# Bayer's law for the NQR frequency: limits, scaling and a model copper thermometer

## Premises and data

A nucleus of spin $I=3/2$ sits, in zero magnetic field, in an axial electric field gradient whose symmetry axis is the unit vector $\mathbf n$. With spin operators in units of $\hbar$ and the coupling constant taken positive,

$$H_Q=\frac{h\nu_s}{2}\left[(\mathbf I\cdot\mathbf n)^2-\frac54\right].\tag{1}$$

For fixed $\mathbf n$ the doublets $m=\pm3/2$ and $m=\pm1/2$ lie at $+h\nu_s/2$ and $-h\nu_s/2$. Thus $\nu_s=e^2qQ/2h$ is the static frequency of nuclear quadrupole resonance (NQR), where $eq$ is the principal gradient and $eQ$ the nuclear quadrupole moment. We write $\Omega=2\pi\nu_s$, and $k$ is Boltzmann's constant.

1. The gradient turns rigidly with $\mathbf n$, whose rest direction is $z$. It librates about $N=1$ or $N=2$ axes perpendicular to $z$ and to each other. For $N=2$ the tilt from $z$ is $\beta=(\theta_1^2+\theta_2^2)^{1/2}$.
2. Each libration angle is an independent harmonic oscillator with moment of inertia $J$ and angular frequency $\omega$. The parameters $\nu_s$, $J$ and $\omega$ do not depend on temperature.
3. A bath keeps the oscillators in equilibrium at temperature $T$. Fluctuations of their quantum numbers have the correlation function $e^{-|t|/t_c}$, with $\omega t_c\gg1$.
4. The motion is fast, $\Omega\ll\omega$ and $\Omega t_c\ll1$, so that the spin evolves under the thermal average of $H_Q$. Question 5 relaxes this premise.

**Model for $^{63}$Cu in Cu$_2$O.** We assume a spin 3/2 at the centre of a rigid linear O–Cu–O unit, with the gradient along the unit and an assumed number $N$ = 2 of libration axes. The arm length is assumed to be $d=\sqrt3\,a/4$, with the compiled lattice constant $a$ = 4.27014 Å (300 K; Rimmer 2014). An oxygen mass $M$ = 16 amu gives $d$ = 1.85 Å and $J=2Md^2$ = 109 amu Å$^2$. We further assume $\nu_s$ = 27 MHz, $\hbar\omega$ = 10 meV and $t_c$ = 10 ps. All numerical results below belong to this model.

## Question 1. Dimensional analysis

*Find the dimensionless parameters, and deduce how the shift scales at low and high temperature.*

**Solution.** The seven quantities $\nu$, $\nu_s$, $\omega$, $t_c$, $J$, $\hbar$ and $kT$ are built from two dimensions, energy and time, since $J$ is an energy times a time squared. By Buckingham's theorem there are five independent groups. We take $\nu/\nu_s$, $\omega t_c$ and

$$\varepsilon=\frac{\hbar}{2J\omega},\qquad x=\frac{\hbar\omega}{kT}=\frac{\Theta}{T},\qquad r=\frac{\Omega}{\omega},$$

where $\Theta=\hbar\omega/k$ is the libration temperature.

Under premise 4 the ratio $\nu/\nu_s$ is fixed by the equilibrium distribution of the angles, which contains neither $\nu_s$ nor $t_c$. It is therefore a function of $\varepsilon$ and $x$. As $T\to0$ the temperature drops out and $\varepsilon$ remains. In the classical limit $\hbar$ drops out, which leaves the combination

$$\tau=\frac{2\varepsilon}{x}=\frac{kT}{J\omega^2}.$$

A shift of first order in the small parameter is thus proportional to $\nu_s\hbar/J\omega$ at low temperature and to $\nu_skT/J\omega^2$ at high temperature. The two scales are comparable when $x$ is of order one.

The model has $\Theta$ = 116 K, $\varepsilon$ = 0.00191, $r$ = 1.12 × 10⁻⁵, $\omega t_c$ = 152 and $\Omega t_c$ = 0.00170. It satisfies the inequalities of premises 3 and 4.

## Question 2. The Bayer law

*Average the Hamiltonian and find $\nu(T)$ to first order in the mean square angle.*

**Solution.** Define

$$A=I_z^2-\frac54,\qquad B=\frac{I_xI_z+I_zI_x}{\sqrt3},\qquad C=\frac{I_x^2-I_y^2}{\sqrt3}.$$

For spin 3/2 each of these matrices squares to the identity, and any two anticommute. A real combination $c_AA+c_BB+c_CC$ therefore has the eigenvalues $\pm(c_A^2+c_B^2+c_C^2)^{1/2}$. For libration about $y$, put $\mathbf n=(\sin\theta,0,\cos\theta)$ in (1):

$$H_Q=\frac{h\nu_s}{2}\left[\left(1-\frac32\sin^2\theta\right)A+\frac{\sqrt3}{2}\sin2\theta\;B+\frac{\sqrt3}{2}\sin^2\theta\;C\right].\tag{2}$$

In oscillator level $n$ the mean square angle is $\varepsilon(2n+1)$. The thermal mean of $n$ is $\bar n=1/(e^x-1)$, so

$$s\equiv\langle\theta^2\rangle=\varepsilon(2\bar n+1)=\frac{\hbar}{2J\omega}\coth\frac{\hbar\omega}{2kT}.\tag{3}$$

**One axis.** By Bloch's theorem the thermal distribution of a harmonic coordinate is Gaussian. Hence $\langle\sin2\theta\rangle=0$ and $\langle\cos2\theta\rangle=e^{-2s}\equiv g$. The averaged bracket of (2) has $c_A=(1+3g)/4$, $c_B=0$ and $c_C=\sqrt3(1-g)/4$, which gives

$$\frac{\nu}{\nu_s}=\frac12\sqrt{1+3e^{-4s}}\qquad(N=1).\tag{4}$$

The averaged gradient has the asymmetry parameter $\eta=\sqrt3\,c_C/c_A\simeq3s/2$. Because $c_C$ enters the eigenvalues squared, this asymmetry first affects $\nu$ at order $s^2$.

**Two axes.** The azimuth of $\mathbf n$ is uniformly distributed, so $(\mathbf I\cdot\mathbf n)^2$ averages to $\frac12\langle\sin^2\beta\rangle(I_x^2+I_y^2)+\langle\cos^2\beta\rangle I_z^2$. With $I_x^2+I_y^2=15/4-I_z^2$ the averaged Hamiltonian is a multiple of $A$, and

$$\frac{\nu}{\nu_s}=1-\frac32\langle\sin^2\beta\rangle\qquad(N=2).\tag{5}$$

Expand (4) and (5) for $s\ll1$, using $\langle\beta^2\rangle=2s$. Each axis contributes $-3s/2$, and the result is Bayer's law:

$$\boxed{\nu(T)=\nu_s\left[1-\frac{3N}{2}\,\frac{\hbar}{2J\omega}\coth\frac{\hbar\omega}{2kT}\right]}\tag{6}$$

It holds under premises 1 to 4 with $s\ll1$. With $b=3\varepsilon\nu_s$, the shift per libration quantum, it reads

$$\nu=\nu_0-Nb\,\bar n,\qquad \nu_0=\nu_s-\frac{Nb}{2}.\tag{7}$$

The reduced shift $(\nu_0-\nu)/Nb$ is therefore the same function of $T/\Theta$ for all values of $J$, $\omega$ and $\nu_s$. In the model $b$ = 155 kHz, and zero-point motion lowers the frequency from $\nu_s$ to $\nu_0$ = 26.8453 MHz.

## Question 3. Low and high temperature

*Give both limits with their leading corrections, and locate the crossover.*

**Solution.** Differentiating (7) gives

$$\frac{d\nu}{dT}=-S_\infty f(x),\qquad f(x)=\frac{(x/2)^2}{\sinh^2(x/2)},\qquad S_\infty=\frac{Nb}{\Theta}=\frac{3N\nu_sk}{2J\omega^2}.\tag{8}$$

The function $f$ rises monotonically from 0 to 1 as $T$ rises, because $\sinh y/y$ increases with $y$.

**Low temperature, $x\gg1$.** The geometric series $\bar n=e^{-x}+e^{-2x}+\dots$ yields

$$\nu=\nu_0-Nb\,e^{-\Theta/T}\left(1+e^{-\Theta/T}+\dots\right),\qquad f\simeq x^2e^{-x}.$$

The exponential falls faster than any power of $T$, so the curve is flat as $T\to0$. Keeping the first term alone underestimates $\nu_0-\nu$ by the fraction $1-e^{-x}/\bar n=e^{-x}$. For a tolerance $p$ = 1 % this form serves below $T=\Theta/\ln(1/p)$ = 25.2 K.

**High temperature, $x\ll1$.** The expansion $\bar n=1/x-1/2+x/12-x^3/720+\dots$ yields

$$\nu=\nu_s-S_\infty\left(T+\frac{\Theta^2}{12T}-\frac{\Theta^4}{720T^3}+\dots\right).\tag{9}$$

The term $-1/2$ in $\bar n$ cancels the zero-point shift. The straight asymptote therefore extrapolates at $T=0$ to $\nu_s$, which lies above the plateau $\nu_0$. Its slope is $-3\nu_sk/2J\omega^2$ per axis and contains no $\hbar$, as Question 1 requires. For the two axes of the model, $S_\infty$ = 2.67 kHz/K.

The leading quantum correction multiplies the shift $\nu_s-\nu$ by $1+x^2/12$ and the slope by $1-x^2/12$. It falls below $p$ above $T=\Theta/\sqrt{12p}$ = 335 K.

**Crossover.** The asymptote $\nu_s-S_\infty T$ meets the plateau $\nu_s-Nb/2$ at

$$T_\times=\frac{\Theta}{2},$$

which is 58.0 K in the model. There the shift $\nu_s-\nu$ exceeds the value on either asymptote by the factor $\coth1$ = 1.31. The slope reaches half its limiting value at the root of $f(x)=1/2$, which is $x$ = 2.98, or $T$ = 38.9 K.

The crossover between the two limits is seen by plotting Bayer's law (7) with its low- and high-temperature forms, for the model values $N$ = 2, $\nu_s$ = 27 MHz, $b$ = 155 kHz and $\Theta$ = 116 K. The frequency leaves the plateau $\nu_0$ along the exponential form, then falls below it and approaches the straight asymptote from below. That asymptote cuts the plateau at $T_\times$ and extrapolates to $\nu_s$ at $T=0$, above $\nu_0$ by the zero-point shift of 155 kHz.

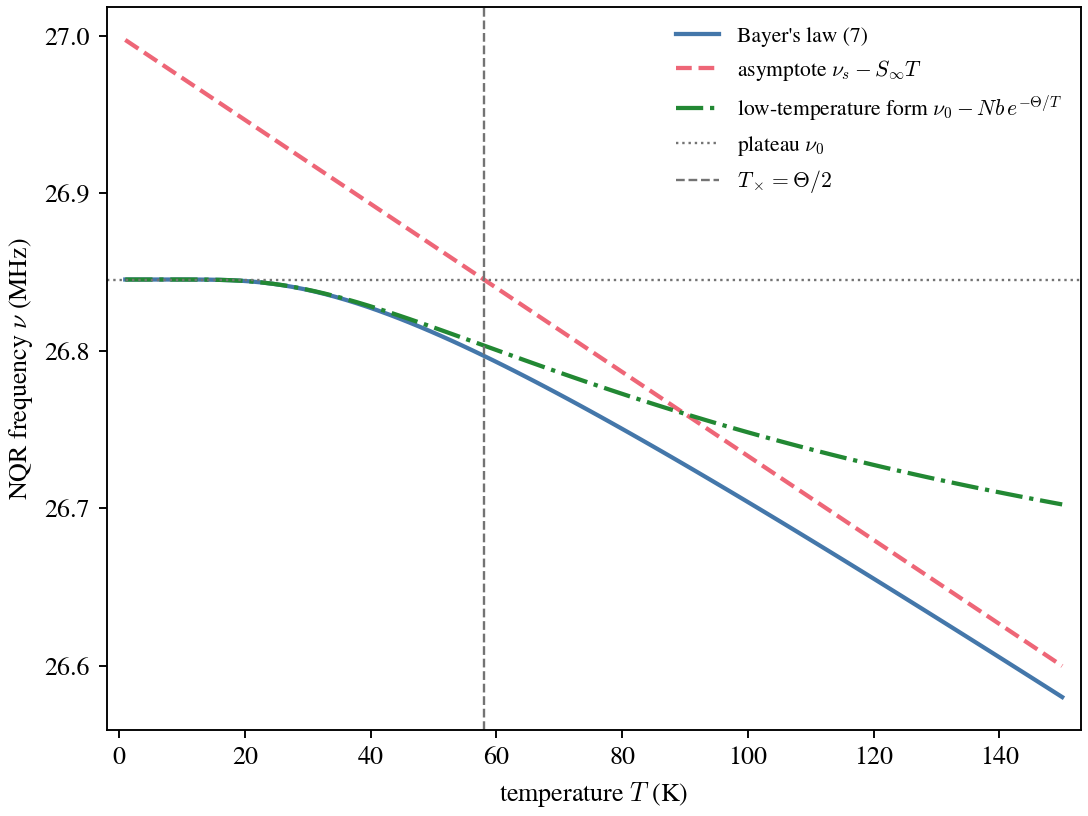

## Question 4. Small and large amplitude

*Find the first correction to (6) in $s$ and the limit of large amplitude. Where does the amplitude correction overtake the quantum correction?*

**Solution. One axis.** The two limits of (4) are

$$\frac{\nu}{\nu_s}=1-\frac32s+\frac{15}{8}s^2+\dots\quad(s\ll1),\qquad \frac{\nu}{\nu_s}=\frac12+\frac34e^{-4s}+\dots\quad(s\gg1).$$

At small amplitude the shift is reduced by the fraction $5s/4$. At large amplitude $\mathbf n$ covers a circle uniformly and the frequency is halved. The first-order line reaches this limit at $s=1/3$, which marks the crossover.

**Two axes.** For two independent Gaussian angles, $\beta^2$ is exponentially distributed with mean $2s$, so $\langle\beta^4\rangle=8s^2$. Inserting $\sin^2\beta=\beta^2-\beta^4/3+\dots$ in (5) gives

$$\frac{\nu}{\nu_s}=1-3s+4s^2+\dots\tag{10}$$

The shift is reduced by the fraction $4s/3$. In the model this is 0.255 % at $T=0$ and 1.33 % at 300 K.

**Competition of the corrections.** For $x\ll1$ and $\tau\ll1$, put $s\simeq\tau(1+x^2/12)$ in (10):

$$\frac{\nu}{\nu_s}\simeq1-3\tau-\frac{\tau x^2}{4}+4\tau^2.$$

The quantum term falls as $1/T$, while the amplitude term grows as $T^2$. With $\tau=2\varepsilon/x$ they cancel at $x^3=32\varepsilon$, that is, at

$$T_*=\frac{\Theta}{(32\varepsilon)^{1/3}}.\tag{11}$$

The second temperature derivative of each term equals $2/T^2$ times the term itself. The second derivatives thus cancel at $T_*$ too, and $T_*$ is an inflection point. The magnitude of the slope is $S_\infty(1-x^2/12-8\tau/3)$, with its maximum $S_\infty[1-(32\varepsilon)^{2/3}/4]$ at $T_*$. In the model $T_*$ = 295 K, and the steepest slope falls short of $S_\infty$ by 3.9 %.

**Dependence on the shape of the well.** Replace premise 2 by a classical linear rotor in the potential $U=\frac12J\omega^2\sin^2\beta$, which has the same curvature at the minimum. With $u=\sin^2\beta$, the Boltzmann weight on the sphere is proportional to $e^{-u/2\tau}(1-u)^{-1/2}du$. For $\tau\ll1$ expand the root as $1+u/2$, which gives $\langle u\rangle=2\tau+2\tau^2+\dots$

For $\tau\gg1$ the weight per solid angle is proportional to $1+\cos^2\beta/2\tau$ to first order. The isotropic mean of $(1-\frac32\sin^2\beta)\cos^2\beta$ is $2/15$. Equation (5) then gives

$$\frac{\nu}{\nu_s}=1-3\tau-3\tau^2+\dots\quad(\tau\ll1),\qquad \frac{\nu}{\nu_s}\simeq\frac{1}{15\tau}\quad(\tau\gg1).$$

The linear Bayer term is common to both wells, but the quadratic terms have opposite signs. The cancellation at $T_*$ therefore belongs to the harmonic model. The rotor's frequency tends to zero as its orientation becomes isotropic, and the first-order line reaches zero at $\tau=1/3$. At 300 K the model has $\tau$ = 0.00988, on the small-amplitude side of this crossover.

## Question 5. Fast and slow motion

*Relax premise 4, working to first order in $\varepsilon$. Treat the ratio $r$ for one axis, and then the exchange between oscillator levels.*

**Solution. The ratio $r$.** Expand (2):

$$H_Q\simeq\frac{\hbar\Omega}{2}\left[A-\frac32\theta^2A+\sqrt3\,\theta B+\frac{\sqrt3}{2}\theta^2C\right].$$

Label the unperturbed states by $n$ and by the eigenvalue $\sigma=\pm1$ of $A$. In first order the term $\theta^2A$ changes the splitting by $-\frac32\hbar\Omega\,\varepsilon(2n+1)$. Since $C$ anticommutes with $A$, it has no matrix elements within a doublet. The term $\theta^2C$ reverses $\sigma$ and changes $n$ by zero or two, so away from the two-quantum resonance $r=2$ it first contributes at order $\varepsilon^2$.

The term $\theta B$ reverses $\sigma$ and changes $n$ by one. The squared matrix elements of $\theta$ are $\varepsilon(n+1)$ upwards and $\varepsilon n$ downwards. As $B^2=1$, both members of a doublet receive the second-order shift

$$E^{(2)}_{\sigma n}=\frac34\hbar\Omega^2\varepsilon\left[\frac{n+1}{\sigma\Omega-\omega}+\frac{n}{\sigma\Omega+\omega}\right].$$

The difference between $\sigma=+1$ and $\sigma=-1$ is $-\frac32\hbar\Omega\,\varepsilon(2n+1)\,r^2/(1-r^2)$. Adding the first-order part and averaging over $n$ gives the mean frequency

$$\frac{\nu}{\nu_s}=1-\frac32\,\frac{s}{1-r^2}.\tag{12}$$

The perturbation expansion requires $s\ll1$ and, for the populated levels, $r\sqrt{\varepsilon(n+1)}\ll|1-r|$ and $r\varepsilon(n+1)\ll|2-r|$.

- For $r\ll1$ the Bayer shift is multiplied by $1+r^2+\dots$ In the model $r^2$ = 1.25 × 10⁻¹⁰, which amounts to 5.1 × 10⁻⁵ Hz per axis at 300 K.
- For $r\gg1$, $\nu/\nu_s=1+3s/2r^2+\dots$ The shift has changed sign and vanishes as $r\to\infty$ at fixed $s$, so slow libration leaves the static frequency.
- The crossover is the resonance $r=1$, where a libration quantum matches the quadrupole splitting.

**Exchange between levels.** For $r\ll1$ a state with $n$ quanta in all has the frequency $\nu_0-bn$. If the states live much longer than $1/2\pi b$, the spectrum is a comb of spacing $b$ with Boltzmann weights, and (7) is its centroid. Each oscillator has the variance $\bar n(\bar n+1)$ in its quantum number, so the spread in angular frequency is

$$\Delta=2\pi b\sqrt{N\bar n(\bar n+1)}.$$

By premise 3, the phase accumulated relative to the mean frequency has the variance

$$\langle\phi^2\rangle=2\Delta^2\int_0^t(t-t')e^{-t'/t_c}dt'=2\Delta^2t_c^2\left(\frac{t}{t_c}-1+e^{-t/t_c}\right).$$

For $t\ll t_c$ this is $\Delta^2t^2(1-t/3t_c+\dots)$. When $\Delta t_c\gg1$ and $\bar n\gtrsim1$, the initial decay of the signal thus takes a time of order $1/\Delta$.

When $\Delta t_c\ll1$ and $2\pi bt_c\ll1$, the phase is a sum of many small independent increments and is Gaussian by the central limit theorem. The signal then decays as $e^{-\langle\phi^2\rangle/2}\simeq e^{-\Delta^2t_ct}$. The comb collapses to one line at the Bayer frequency, and the modulation contributes a half width $\Delta^2t_c/2\pi$.

At 300 K the crossover $\Delta t_c=1$ lies at $t_c$ = 283 ns. The model has $2\pi bt_c$ = 9.72 × 10⁻⁶ and $\Delta t_c$ = 3.53 × 10⁻⁵, so it shows a single line, with a half-width contribution of 20 Hz.

## Question 6. Scaling with stiffness and mass

*How does (6) respond to a change of $\omega$ at fixed $J$, and to a change of mass at fixed torsion constant $J\omega^2$?*

**Solution.** Equation (8) can be written as

$$\left|\frac{d\nu}{dT}\right|=\frac{3N\nu_s\hbar^2}{8JkT^2\sinh^2(\hbar\omega/2kT)}.$$

At fixed $J$ and $T$ the sensitivity falls monotonically with $\omega$: as $\omega^{-2}$ for $x\ll1$, and as $e^{-\hbar\omega/kT}$ for $x\gg1$. A softer libration gives both a steeper slope and a lower crossover temperature, as long as $s\ll1$.

At fixed $J\omega^2$ and $\nu_s$, both $\varepsilon$ and $\Theta$ scale as $J^{-1/2}$, and $S_\infty$ is unchanged. Replacing both oxygen masses $M$ by $M'$ therefore changes the frequency, according to (7) and (9), by

$$\nu'-\nu=\frac{Nb}{2}\left(1-\sqrt{\frac{M}{M'}}\right)\quad(T=0),\qquad \nu'-\nu\simeq\frac{S_\infty\Theta^2}{12T}\left(1-\frac{M}{M'}\right)\quad(x\ll1).$$

For $M'$ = 18 amu the model frequency rises by 8.85 kHz at $T=0$ and by 1.1 kHz at 300 K. The mass effect is a quantum correction and decays as $1/T$.

## Question 7. The thermometer

*For an assumed frequency resolution $\delta\nu$ = 10 Hz, find the temperature resolution, the lower end of the working range and the error caused by the first-order law.*

**Solution.** Inverting (7) and linearising with (8) gives

$$T=\frac{\Theta}{\ln\left[1+Nb/(\nu_0-\nu)\right]},\qquad \delta T=\frac{\delta\nu}{S_\infty f(x)}.\tag{13}$$

Equations (3), (6), (8) and (13) give the following values for the model.

| $T$ (K) | $s$ (rad$^2$) | $\nu$ (MHz) | $-d\nu/dT$ (kHz/K) | $\delta T$ (mK) |
|---|---|---|---|---|
| 15 | 0.00191 | 26.8451 | 0.0698 | 143 |
| 30 | 0.00199 | 26.8387 | 0.870 | 11.5 |
| 60 | 0.00256 | 26.7930 | 1.97 | 5.07 |
| 120 | 0.00425 | 26.6554 | 2.47 | 4.05 |
| 300 | 0.0100 | 26.1900 | 2.63 | 3.80 |

In the first-order law, $\delta T$ tends at high temperature to $\delta\nu/S_\infty$ = 3.75 mK. At low temperature it grows as $e^x/x^2$.

**Lower end.** The requirement $\delta T/T\le p$ is equivalent to

$$\frac{4\sinh^2(x/2)}{x}\le\Lambda,\qquad \Lambda=\frac{Nb\,p}{\delta\nu}.$$

The left side increases with $x$, so equality defines a lowest temperature $T_{\min}$. For $\Lambda\gg1$ the equality becomes $x=\ln\Lambda+\ln x$, and one iteration gives

$$T_{\min}\simeq\frac{\Theta}{\ln\Lambda+\ln\ln\Lambda}.$$

With $p$ = 1 % the model has $\Lambda$ = 309. The estimate gives 15.5 K, and the root of the full equation gives 14.9 K. A tenfold finer frequency resolution lowers the root to 11.2 K. The lower end thus scales with $\Theta$ and depends logarithmically on $\delta\nu$.

**Error of the first-order law.** The frequency (10) lies above the Bayer value by $4\nu_ss^2$. Where it stays below $\nu_0$, a temperature read from (13) is therefore too low; where it exceeds $\nu_0$, none can be read. For $x\ll1$ and $\tau\ll1$ the error is

$$\frac{4\nu_s\tau^2}{S_\infty}=\frac43\,\tau T,$$

which grows as $T^2$. At 300 K this estimate is 3.95 K, and inserting (10) into (13) gives 4.10 K. The error is 1100 times the resolution $\delta T$ at that temperature, so (13) with the model's values of $\nu_0$, $b$ and $\Theta$ does not give $T$ to within $\delta T$ there.